Surface barrier, cascade exponent and energy cutoff from a sputtered-atom spectrum

Model and conventions

I treat a model tungsten sputter target. E is the energy of an atom outside the target and θ its angle from the outward surface normal; primes mark the same quantities just inside. I want three parameters: the planar surface barrier U, the exponent m < 1 of the collision cascade, and the highest emission energy E_max.

My premises for the cascade are that the number of recoils slowing down past E′ goes as 1/E′, that their energy loss per path length goes as E′^(1−2m), and that their directions are isotropic. The flux per unit energy is the first quantity divided by the second:

Φ(E′) ∝ E′^(−2+2m).

The barrier takes U from the normal motion and leaves the tangential motion alone. Every atom with enough normal energy escapes. Hence

E′ = E + U,  E′ sin²θ′ = E sin²θ.

At fixed E, differentiating the second relation gives cosθ′ dΩ′ = [E/(E+U)] cosθ dΩ. Since E′ depends on E alone, dE′ = dE completes the Jacobian. The current through the surface, Φ cosθ′ dE′ dΩ′, becomes

d²Y/dE dΩ ∝ E cosθ/(E+U)^p,  p = 3 − 2m.  (1)

I take (1) to hold up to a sharp cutoff E_max. The logarithmic derivative in E is 1/E − p/(E+U). It changes from plus to minus at

E_p = U/(p−1) = U/[2(1−m)].  (2)

Data

The readings below are made for this exercise and rounded as data are. N is the number of atoms per unit energy and solid angle in one fixed direction, on a common arbitrary scale.

E₁ = 1 eV:  N₁ = 716
E₂ = 10 eV:  N₂ = 1000
E₃ = 100 eV:  N₃ = 52.2

Each N has an independent relative standard error σ = 2 %. A separate reading, also made for the exercise, gives the number-weighted mean energy ⟨E⟩ = 58 ± 1 eV, with an error independent of the others. I treat the energies E₁, E₂, E₃ as error-free.

Step 1: U and m together

With g = N/E, equation (1) reads ln g = constant − p ln(E+U). Differences remove the constant, which also contains cosθ:

D₁₂ = ln(g₁/g₂) = p L₁₂,  L₁₂ = ln[(E₂+U)/(E₁+U)],
D₂₃ = ln(g₂/g₃) = p L₂₃,  L₂₃ = ln[(E₃+U)/(E₂+U)].

Their ratio removes p:

L₁₂/L₂₃ = D₁₂/D₂₃ = 0.3746.  (3)

Is the solution unique? Let wᵢ = 1/(Eᵢ+U), W₁₂ = w₁ − w₂ and W₂₃ = w₂ − w₃. Then

d ln(L₁₂/L₂₃)/dU = −(W₁₂/L₁₂ − W₂₃/L₂₃).

Writing X = E+U, I see that W₁₂/L₁₂ is the average of 1/X over ln X between the first two energies, and W₂₃/L₂₃ is the same average between the last two. The first is larger, so the left side of (3) falls steadily with U. For these energies it falls from 1 at U = 0 towards 1/10 at large U. The measured ratio lies between, so there is one root:

U = 8.61 eV,  p = D₁₂/L₁₂ = 2.98,  m = (3−p)/2 = 0.010.

Step 2: how the reading errors carry through

Let εᵢ be the small relative error of Nᵢ. To first order,

ε₁ − ε₂ = L₁₂ δp − p W₁₂ δU,
ε₂ − ε₃ = L₂₃ δp − p W₂₃ δU.

With Δ = L₂₃W₁₂ − L₁₂W₂₃, which is positive by the argument just given, the solution is

δp = [−W₂₃ε₁ + (W₁₂+W₂₃)ε₂ − W₁₂ε₃]/Δ,
δU = [−L₂₃ε₁ + (L₁₂+L₂₃)ε₂ − L₁₂ε₃]/(pΔ).

Squaring and averaging over independent errors gives

σ_p = (σ/Δ) √[2(W₁₂² + W₁₂W₂₃ + W₂₃²)],
σ_U = [σ/(pΔ)] √[2(L₁₂² + L₁₂L₂₃ + L₂₃²)],
cov(U,p) = [σ²/(pΔ²)] (2W₁₂L₁₂ + 2W₂₃L₂₃ + W₁₂L₂₃ + W₂₃L₁₂).

The results are σ_U = 0.35 eV and σ_m = σ_p/2 = 0.020. The covariance is positive: an overestimate of U tends to come with an overestimate of p.

This matters for the peak. From (2), δE_p = (δU − E_p δp)/(p−1), so

σ²(E_p) = [σ_U² − 2E_p cov(U,p) + E_p²σ_p²]/(p−1)².

I get E_p = 4.35 ± 0.096 eV. The relative error is 2.2 % for E_p against 4.0 % for U. The correlated errors partly cancel in the peak position.

Step 3: U with m = 0

The inferred m differs from zero by less than its standard error. I now add m = 0 as a premise, which leaves U and the scale to be fitted to three readings. Define zᵢ = ln gᵢ + 3 ln(Eᵢ+U), and let a bar denote the mean over the three readings. With equal relative errors I minimise Σ(zᵢ − z̄)², whose stationary condition is

Σ(wᵢ − w̄)zᵢ = 0.

Between 4 and 16 eV the minimum lies at U = 8.79 eV. Varying the condition, and dropping products of residuals with δU as second order in the errors, gives

δU = −Σ(wᵢ − w̄)εᵢ/(3B),  B = Σ(wᵢ − w̄)²,
σ_U = σ/(3√B) = 0.10 eV.

The standard error has shrunk because p no longer absorbs part of the change in U. The sum of squared residuals divided by σ² is 0.27, for one degree of freedom, so the readings give me no reason to reject m = 0.

Step 4: the cutoff from the mean energy

Equation (1) factorises in energy and angle, so ⟨E⟩ is the same in every direction. With m = 0, s = E/U and x = E_max/U,

∫₀ˣ s/(1+s)³ ds = x²/[2(1+x)²],
∫₀ˣ s²/(1+s)³ ds = ln(1+x) + 2/(1+x) − 1/[2(1+x)²] − 3/2.

The quotient of the second integral and the first is

⟨E⟩/U = M(x) = [2(1+x)²/x²] {ln(1+x) + 2/(1+x) − 1/[2(1+x)²] − 3/2}.  (4)

For E_max ≫ U this tends to

⟨E⟩ ≈ U[2 ln(E_max/U) − 3].  (5)

Raising the cutoff adds atoms with energies above the old mean, so M increases with x and (4) has at most one root. With U from step 3 I find x = 112 and E_max = 980 eV. Inverting (5) instead would give 1070 eV, a shift larger than the standard error found next. I therefore keep (4).

The limiting form (5) runs below the full result (4), and the gap narrows as the cutoff rises. Both curves give ⟨E⟩ against E_max, with m = 0 and U = 8.79 eV held fixed. The measured mean of 58 eV meets the full curve at E_max = 980 eV and the limiting form at a higher cutoff.

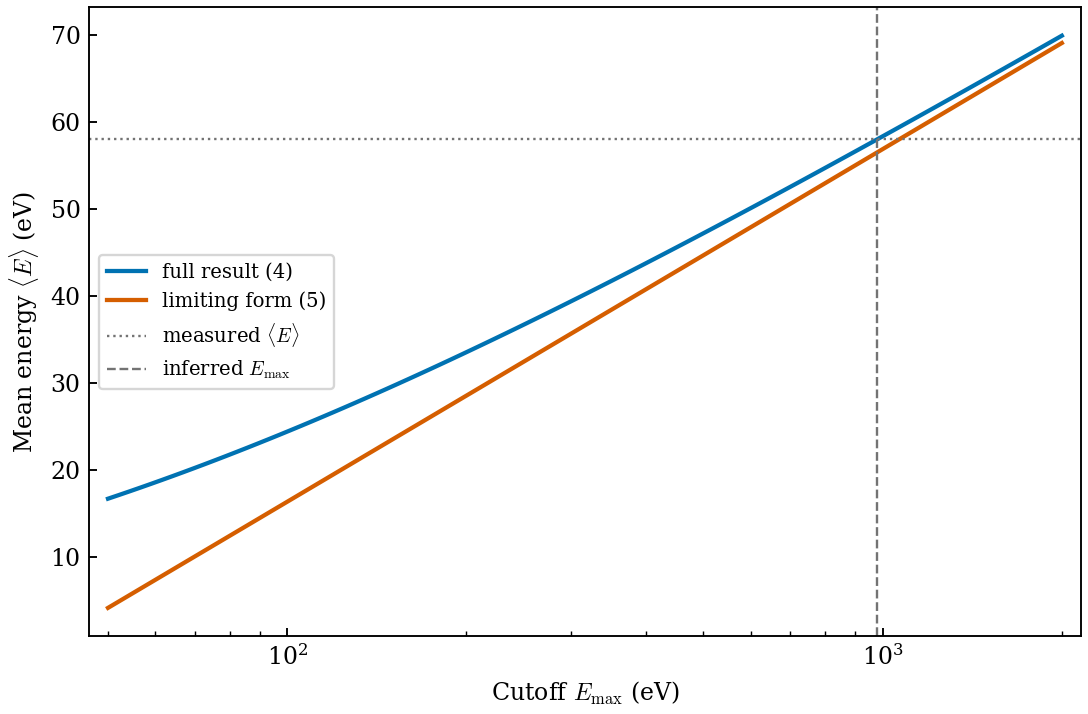

Varying ⟨E⟩ = U M(x) and E_max = U x together gives

δE_max = δ⟨E⟩/M′(x) + [x − M/M′(x)] δU.

The bracket is −283, so an overestimate of U lowers the inferred cutoff. The errors of ⟨E⟩ and U are independent, and their contributions of 60 eV and 29 eV add in quadrature to 66 eV.

Inferred parameters

Without fixing m:
U = 8.61 ± 0.35 eV
m = 0.010 ± 0.020

With m = 0:
U = 8.79 ± 0.10 eV
E_p = U/2 = 4.39 ± 0.051 eV
E_max = 980 ± 66 eV